## Appendix: Hydrogen loss from an implanted resist by recombination and retrapping

### Problem

A film of polyhydroxystyrene, with repeat unit C₈H₈O, covers a whole wafer and is implanted with singly charged phosphorus ions of 50 keV. Each ion releases bonded hydrogen along its path. Some of the released hydrogen recombines to H₂ and escapes; the rest is trapped again. The retained hydrogen content and the H₂ pressure in the process chamber are to be found as functions of fluence.

The film is a model system. Its density and the thickness of its modified layer are assumed, and the hydrogen readings are made up.

| Quantity | Symbol | Value |
|---|---|---|
| Film density (assumed) | $\rho$ | 1.2 g/cm³ |
| Thickness of the modified layer (assumed) | $d$ | 100 nm |
| Atomic masses of C, H, O | $m_C, m_H, m_O$ | 12.011, 1.008, 15.999 amu |
| First fluence | $\Phi_1$ | 10¹⁵ cm⁻² |
| Retained fraction at $\Phi_1$ | $h_1$ | 0.46 |
| Retained fraction at $2\Phi_1$ | $h_2$ | 0.345 |
| Standard deviation of each reading | $\sigma_h$ | 0.005 |
| Final fluence | $\Phi_3$ | 5 × 10¹⁵ cm⁻² |
| Ion beam current | $I$ | 5 mA |
| Wafer diameter | $D$ | 300 mm |
| Gas temperature | $T$ | 300 K |
| Pumping speed for H₂ | $S$ | 10 m³/s |
| Pressure limit for H₂ | $p_{\lim}$ | 0.001 Pa |

**Conventions.** $H$ is the number of bonded hydrogen atoms per unit volume of the *original* film. Shrinkage of the film therefore does not change $H$. The retained fraction is $h=H/H_0$, where $H_0$ is the value before implantation. The fluence $\Phi$ is the number of ions per unit wafer area.

**Premises.** The ions act uniformly over the thickness $d$ and not below it. Sputtering is left out, H₂ leaves the film as soon as it has formed, and no hydrogen enters from outside. The beam current consists of P⁺ ions that all land on the wafer, and scanning keeps the fluence uniform over the wafer at each time.

**Tasks.**

1. Derive $H(\Phi)$ from a balance of recombination and retrapping.
2. Find the initial hydrogen density $H_0$.
3. Determine the residual density $H_f$ and the cross-section $s$ from the readings, with the standard deviation of the residual fraction.
4. Find the retained fraction at $\Phi_3$, and the fluence at which the hydrogen content lies 10 % above its residue.
5. Find the amount of H₂ released up to $\Phi_3$ and the hydrogen loss per ion at the start.
6. Find the initial H₂ pressure, and the fluence and time at which it has fallen to $p_{\lim}$.

### Solution

#### 1. The balance and its integral

Recombination needs two released atoms. The density of each partner is taken as proportional to $H$, so the number of atoms per unit volume that enter recombination in a fluence step $d\Phi$ is $aH^2\,d\Phi$, with a constant $a$.

Each release also leaves an open bond, and the density of these bonds is again proportional to $H$. They are taken to recapture $bH\,d\Phi$ of the atoms that would otherwise leave as H₂, with a constant $b$. Released atoms that take no part in recombination return to a bond and leave $H$ unchanged. The net balance is

$$\frac{dH}{d\Phi}=-aH^2+bH .$$

The second term is a reduction of the loss, not a source of hydrogen. It can return no more atoms than the first term supplies, which requires $bH\le aH^2$, or $H\ge b/a$. With

$$s=b,\qquad H_f=\frac{b}{a},$$

the balance becomes

$$\frac{dH}{d\Phi}=-sH\left(\frac{H}{H_f}-1\right),\qquad H_f\le H\le H_0 .$$

Here $s$ has the unit cm² and $a=s/H_f$ has the unit cm⁵. The loss stops at $H=H_f$, where recapture takes back every atom that enters recombination.

The equation becomes linear in the reciprocal $u=1/H$. Since $du/d\Phi=-H^{-2}\,dH/d\Phi$,

$$\frac{du}{d\Phi}=\frac{s}{H}\left(\frac{H}{H_f}-1\right)=s\left(\frac{1}{H_f}-u\right).$$

The difference $1/H_f-u$ thus decays exponentially with fluence. With $u(0)=1/H_0$,

$$\frac1H=\frac1{H_f}+\left(\frac1{H_0}-\frac1{H_f}\right)e^{-s\Phi},$$

and the reciprocal of this line is

$$\boxed{H(\Phi)=\frac{H_f}{1+\left(\dfrac{H_f}{H_0}-1\right)e^{-s\Phi}}}$$

At $\Phi=0$ the denominator is $H_f/H_0$ and $H=H_0$. For $\Phi\to\infty$ the denominator tends to 1 and $H\to H_f$. For $H_0>H_f$ the bracket is negative, the denominator rises with fluence, and $H$ falls steadily.

With the residual fraction $f=H_f/H_0$, two equivalent forms serve below:

$$h(\Phi)=\frac{f}{1-(1-f)e^{-s\Phi}},\qquad \Phi=\frac1s\ln\frac{1-f}{1-f/h}.$$

The second follows from the first by solving for the exponential, $1-f/h=(1-f)e^{-s\Phi}$.

**Limit without retrapping.** Let $b\to0$ at fixed $a$. Then $s=aH_0f$ and $f$ vanish together. To first order in $f$, the denominator of $h$ is

$$1-(1-f)(1-aH_0f\Phi)\approx f\,(1+aH_0\Phi),$$

so that

$$h\to\frac{1}{1+aH_0\Phi}.$$

This is the solution of $dH/d\Phi=-aH^2$. It tends to zero at high fluence, so in this model the finite residue comes from retrapping.

#### 2. Initial hydrogen density

The repeat unit has the mass

$$M=8m_C+8m_H+m_O ,$$

which is 120.15 amu, and it carries 8 hydrogen atoms. Therefore

$$H_0=\frac{8\rho}{M}.$$

The unit is (g/cm³)/g = cm⁻³ once $M$ is expressed in grams. The value is $H_0$ = 4.81 × 10²² cm⁻³. The modified layer initially holds $dH_0$ = 4.81 × 10¹⁷ hydrogen atoms per cm².

#### 3. Residue and cross-section from the readings

Let $v=1/h=H_0/H$. The solution for $1/H$, multiplied by $H_0$, reads

$$v(\Phi)=\frac1f-\left(\frac1f-1\right)e^{-s\Phi}.$$

The values at $0$, $\Phi_1$ and $2\Phi_1$ are $1$, $1/h_1$ and $1/h_2$. With $q=e^{-s\Phi_1}$, their successive differences are

$$\Delta_1=\frac1{h_1}-1=\left(\frac1f-1\right)(1-q),$$

$$\Delta_2=\frac1{h_2}-\frac1{h_1}=\left(\frac1f-1\right)q(1-q).$$

Their ratio gives $q=\Delta_2/\Delta_1$, hence

$$s=\frac{1}{\Phi_1}\ln\frac{\Delta_1}{\Delta_2}.$$

Insertion of $q$ in the first difference gives

$$\frac1f=1+\frac{\Delta_1^2}{\Delta_1-\Delta_2}.$$

A decay towards a positive residue requires $\Delta_1>\Delta_2>0$. The readings give $\Delta_1$ = 1.174 and $\Delta_2$ = 0.7246, which satisfy this condition. The parameters are

- $f$ = 0.246,
- $H_f=fH_0$ = 1.18 × 10²² cm⁻³,
- $s$ = 4.82 × 10⁻¹⁶ cm²,
- $a=s/H_f$ = 4.08 × 10⁻³⁸ cm⁵.

**Standard deviation of the residue.** Differentiation of $1/f$ with respect to the two reciprocal readings gives

$$\frac{\partial(1/f)}{\partial(1/h_1)}=-\frac{2\Delta_1\Delta_2}{(\Delta_1-\Delta_2)^2},\qquad
\frac{\partial(1/f)}{\partial(1/h_2)}=\frac{\Delta_1^2}{(\Delta_1-\Delta_2)^2}.$$

Since $df=-f^2\,d(1/f)$ and $d(1/h_i)=-dh_i/h_i^2$,

$$g_1=\frac{\partial f}{\partial h_1}=-\frac{2f^2\Delta_1\Delta_2}{h_1^2(\Delta_1-\Delta_2)^2},\qquad
g_2=\frac{\partial f}{\partial h_2}=\frac{f^2\Delta_1^2}{h_2^2(\Delta_1-\Delta_2)^2}.$$

The values are $g_1$ = −2.41 and $g_2$ = 3.47. For independent readings, first-order propagation gives

$$\sigma_f=\sigma_h\sqrt{g_1^2+g_2^2},$$

which is 0.021. Both sensitivities exceed 1 in magnitude, so the extrapolation to the residue amplifies the error of either reading. The remaining steps use the central values of $f$ and $s$.

#### 4. Retained hydrogen at the final fluence

The exponent at the final fluence is the pure number $s\Phi_3$ = 2.41. The retained fraction is

$$h_3=\frac{f}{1-(1-f)e^{-s\Phi_3}},$$

with the value 0.264. The hydrogen density is then $h_3H_0$ = 1.27 × 10²² cm⁻³.

With the same recombination constant $a$ but without retrapping, the limit from step 1 would leave the fraction $1/(1+s\Phi_3/f)$ = 0.0925. Retrapping therefore raises the retained content at this fluence by a factor of 2.85.

With retrapping the retained fraction flattens towards the residue $f$, whereas without it the fraction falls below $f$ and keeps decreasing. Both curves show $h$ against fluence up to $\Phi_3$ for the same $H_0$ and $a$ = 4.08 × 10⁻³⁸ cm⁵; the curve with retrapping has $f$ = 0.246 and $s$ = 4.82 × 10⁻¹⁶ cm². It passes through the two readings because they determine $f$ and $s$.

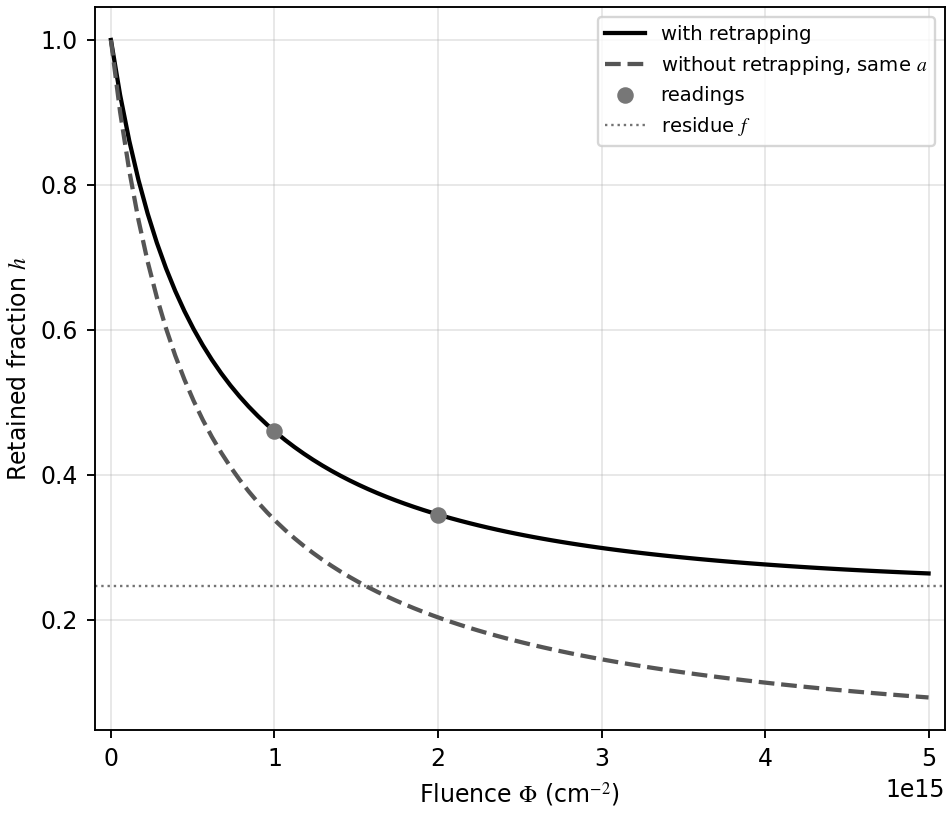

For a content that lies a fraction $\eta$ above the residue, $h=(1+\eta)f$. The inverse formula becomes

$$\Phi_\eta=\frac1s\ln\frac{(1-f)(1+\eta)}{\eta}.$$

For $\eta$ = 10 % this is 4.39 × 10¹⁵ cm⁻². The value lies below $\Phi_3$, so the final content is within this margin of the residue.

#### 5. Released hydrogen

Each H₂ molecule carries away two atoms. The number of molecules released per unit wafer area is

$$N_{\mathrm{H_2}}=\frac{dH_0(1-h_3)}{2},$$

with the unit cm · cm⁻³ = cm⁻². Its value at $\Phi_3$ is 1.77 × 10¹⁷ cm⁻².

The number of hydrogen atoms lost per incident ion is the loss rate times the layer thickness:

$$Y(\Phi)=-d\,\frac{dH}{d\Phi}=s\,dH_0\,h\left(\frac hf-1\right).$$

In this product $d$ is the thickness. The unit is cm² · cm · cm⁻³ = 1. At the start $h=1$, and

$$Y_0=s\,dH_0\left(\frac1f-1\right)$$

equals 712 atoms per ion. The incident energy per lost atom is then 70.2 eV.

Averaged over the whole implant, the loss is $2N_{\mathrm{H_2}}/\Phi_3$ = 70.9 atoms per ion, and the incident energy per lost atom is 706 eV. The average loss per ion is smaller than the initial one because $Y$ falls with $h$: for $h\ge f$,

$$\frac{d}{dh}\left[h\left(\frac hf-1\right)\right]=\frac{2h}{f}-1>0 .$$

#### 6. Hydrogen pressure during the implant

Ions arrive at the rate $I/e$, where $e$ is the elementary charge. Each releases $Y/2$ molecules. The gas is treated as ideal, and its pressure as steady at each instant, so that the pumped throughput equals the released one:

$$Sp=k_BT\,\frac{I}{e}\,\frac{Y}{2}\qquad\Longrightarrow\qquad p=\frac{k_BT\,I\,Y}{2eS}.$$

The unit is J · s⁻¹/(m³ · s⁻¹) = J/m³ = Pa. Here $p$ is the partial pressure of the H₂ from the resist.

The ion rate is 3.12 × 10¹⁶ s⁻¹. With $Y=Y_0$, the initial pressure is 0.00460 Pa, which is above the limit. Since $Y$ decreases steadily with fluence, this is also the highest pressure of the implant, and the limit is crossed once.

At the limit, the loss per ion is

$$Y_{\lim}=\frac{2eS\,p_{\lim}}{k_BT\,I},$$

or 155 atoms per ion. With the pure number $y=Y_{\lim}/(s\,dH_0)$ = 0.667, the expression for $Y$ gives

$$h\left(\frac hf-1\right)=y\qquad\Longrightarrow\qquad h^2-fh-fy=0 .$$

The product of the two roots is $-fy<0$, so one root is positive:

$$h_{\lim}=\frac{f+\sqrt{f^2+4fy}}{2}.$$

Its value is 0.546. The inverse formula from step 1 then gives the fluence

$$\Phi_{\lim}=\frac1s\ln\frac{1-f}{1-f/h_{\lim}},$$

which is 6.55 × 10¹⁴ cm⁻².

The wafer area is $A=\pi D^2/4$ = 707 cm². A fluence $\Phi$ requires the charge $eA\Phi$, and hence the time

$$t=\frac{eA\Phi}{I}.$$

The pressure reaches its limit after 14.8 s. The full implant to $\Phi_3$ takes 113 s, and the H₂ pressure at its end is 2.87 × 10⁻⁵ Pa.

### Results

| Quantity | Value |
|---|---|
| Initial hydrogen density $H_0$ | 4.81 × 10²² cm⁻³ |
| Residual density $H_f$ | 1.18 × 10²² cm⁻³ |
| Cross-section $s$ | 4.82 × 10⁻¹⁶ cm² |
| Retained fraction at $\Phi_3$ | 0.264 |
| H₂ released up to $\Phi_3$ | 1.77 × 10¹⁷ cm⁻² |
| Initial loss per ion $Y_0$ | 712 atoms |
| Initial H₂ pressure | 0.00460 Pa |
| Fluence at the pressure limit | 6.55 × 10¹⁴ cm⁻² |
| Time at the pressure limit | 14.8 s |

These values belong to the model film with the assumed $\rho$ and $d$. The fractions $f$ and $h_3$ and the cross-section $s$ follow from the readings alone and do not depend on those two assumptions. The released amount, the loss per ion and the initial pressure are proportional to $\rho d$.